LECTURER: We'll recover the shape of a polished silicon wafer from its reflected light. Uniform collimated light falls along the wafer normal, and a beam splitter sends the reflection to a screen perpendicular to the beam, at path length L. Light is treated as rays. The height h(x,y) counts as positive toward the incoming light. The model is a bowed wafer with a polishing ripple:

h = κx x²/2 + κy y²/2 + (p/2) cos(kx), k = 2π/Λ

The unknowns are the ripple height p from trough to crest, the period Λ and the two bow curvatures κx and κy. Positive curvature means a concave mirror.

These readings are made up for the exercise and rounded as data are:

- Screen 1, L₁ = 2 m: eleven successive bright lines span S₁ = 98.5 mm.
- Screen 2, L₂ = 10 m: eleven successive bright lines span S₂ = 92.0 mm.
- Screen 2, line centres: A = 1092 counts on a bright line, B = 1002 counts on a dark one.
- Screen 2, flat mirror of the wafer's reflectance, same light: I₀ = 1000 counts.

The standard errors are 0.1 mm for each span and 2 counts for each intensity. Errors are independent, and the distances are taken as exact.

STUDENT: Why should a shallow ripple show on a distant screen at all?

LECTURER: Because it steers light. The surface normal is along (−∇h, 1). The reflection law turns the incoming direction (0, 0, −1) into a ray with transverse-to-axial ratio −2∇h/(1 − |∇h|²). To first order in h, the ray from x = (x,y) lands at

X = x − 2L∇h(x).

The derivative matrix of this map is 1 − 2LH, where H holds the second derivatives of h. A thin bundle keeps its power, so I₀ dx dy = I dX dY, and

I(X) = I₀ / det(1 − 2LH(x)).

This holds if both eigenvalues of 1 − 2L′H are positive over the wafer for every L′ from 0 to L, so that no rays have crossed. What enters is curvature times distance, so a small height can be offset by a long path.

STUDENT: Then the troughs are the dark lines, surely.

LECTURER: The reverse. A trough is concave, H is positive along x, the determinant shrinks and the light concentrates. For our surface

I = I₀ / [gy (gx + u cos kx)],

with gx = 1 − 2Lκx, gy = 1 − 2Lκy and u = Lpk². Troughs have cos kx = −1 and are bright; crests have cos kx = +1 and are dark.

STUDENT: Fine. Then I divide S₂ by ten and call it Λ.

LECTURER: That ignores the bow. At a trough the ripple's slope vanishes, but the bow's slope κx x remains, so the line lands at X = gx x. The spacing s = S/10 is therefore gxΛ:

s₁ = Λ(1 − 2L₁κx), s₂ = Λ(1 − 2L₂κx).

Eliminate κx:

Λ = (L₂s₁ − L₁s₂)/(L₂ − L₁) = 10.01 mm.

From here on, gx, gy and u belong to screen 2. Then gx = s₂/Λ = 0.919, and

κx = (1 − gx)/(2L₂) = 4.06 km⁻¹.

STUDENT: And the ripple height? I'd have to know κy as well, since gy sits in both intensities.

LECTURER: It sits in both as the same factor, so a ratio removes it. The contrast is

V = (A − B)/(A + B) = u/gx = 0.0430.

Insert u = L₂pk² and gx = s₂/Λ:

p = V gx/(L₂k²) = V s₂Λ/(4π²L₂) = 10.0 nm.

STUDENT: Had I used s₂ for Λ and dropped the bow, would it have mattered?

LECTURER: You'd have written p = V s₂²/(4π²L₂) = 9.2 nm. That is low by the factor s₂/Λ, and the shift exceeds two standard errors of p, which we'll derive shortly.

STUDENT: You still owe me κy. The lines run along y, so nothing marks positions in that direction.

LECTURER: The absolute brightness gives κy instead. Add the reciprocals of A and B, and the ripple term cancels:

Q = (I₀/2)(1/A + 1/B) = gx gy = 0.957.

Hence gy = Q/gx = 1.041, and

κy = (1 − gy)/(2L₂) = -2.07 km⁻¹.

STUDENT: Negative? One curvature up and the other down looks like a sign mistake.

LECTURER: It's a saddle. Along x the bow gathers light, so gx < 1. Along y it spreads light, so gy > 1. Whether the data support that sign is a question for the errors.

STUDENT: Easy. I combine the relative errors of V, s₂ and Λ in quadrature.

LECTURER: Not s₂ and Λ: they share a reading, because Λ contains s₂. Go back to the independent data. Write D = L₂s₁ − L₁s₂ and σs = σS/10. To first order in the errors,

δp/p = δV/V + (L₂/D) δs₁ + (1/s₂ − L₁/D) δs₂.

The two parts of the s₂ coefficient have opposite signs, which your quadrature would miss. For the contrast, δV = 2(B δA − A δB)/(A + B)², so

σV = 2σI √(A² + B²)/(A + B)².

Now the terms are independent:

(σp/p)² = (σV/V)² + σs² [(L₂/D)² + (1/s₂ − L₁/D)²].

The contrast contributes 3.1 % and the spacings together 0.15 %. With these readings, the intensity errors contribute more to the uncertainty of p than the span errors do.

STUDENT: And the period and the curvatures?

LECTURER: The period is linear in the spacings:

σΛ = σs √(L₁² + L₂²)/(L₂ − L₁).

For gx, differentiate s₂(L₂ − L₁)/D:

δgx/gx = (L₂/D)[(s₁/s₂) δs₂ − δs₁],
rx = σ(gx)/gx = (L₂σs/D) √(1 + s₁²/s₂²).

For Q, the three intensities give

σQ = σI √[(Q/I₀)² + (I₀/2A²)² + (I₀/2B²)²].

Since gy = Q/gx combines independent intensities and spacings,

σ(κx) = gx rx/(2L₂),
σ(κy) = gy √[(σQ/Q)² + rx²]/(2L₂).

The results, with standard errors, are:

Λ = 10.01 ± 0.01 mm
p = 10.0 ± 0.3 nm
κx = 4.06 ± 0.08 km⁻¹
κy = -2.07 ± 0.16 km⁻¹

The value of κy lies more than ten standard errors below zero. Within this model, the saddle stands.

The same ripple shows much more strongly on screen 2, at 10 m, than on screen 1, at 2 m. The plot gives the first-order intensity of the light that leaves the wafer at each x, with Λ, p, κx and κy fixed at the values just listed. On both screens the central crest, at x = 0, is dark and the troughs on either side of it are bright.

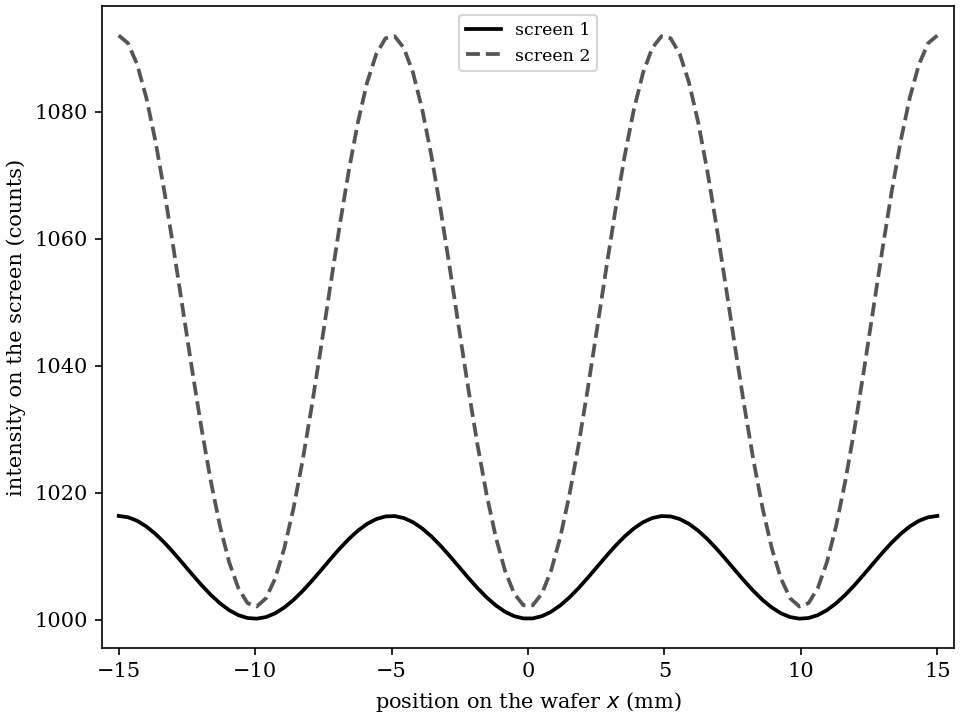

STUDENT: You assumed that no rays had crossed. Isn't that circular?

LECTURER: It's a condition we can check on the recovered shape. Along x, the smallest eigenvalue at screen 2 is gx − u = gx(1 − V) = 0.879. At each point the eigenvalue is linear in distance and starts at 1, so it stays positive all the way to the screen. Along y, the eigenvalue grows from 1 because κy is negative. The condition holds.

STUDENT: And the small-slope step?

LECTURER: Trace the recovered surface with the full ratio −2∇h/(1 − |∇h|²) and the actual axial path L₂ − h. On the line y = 0, the trough next to the centre gives 1092 counts and the central crest gives 1002 counts. Those are the readings A and B, so the terms dropped in the first-order law don't change these intensities at the rounding of the data.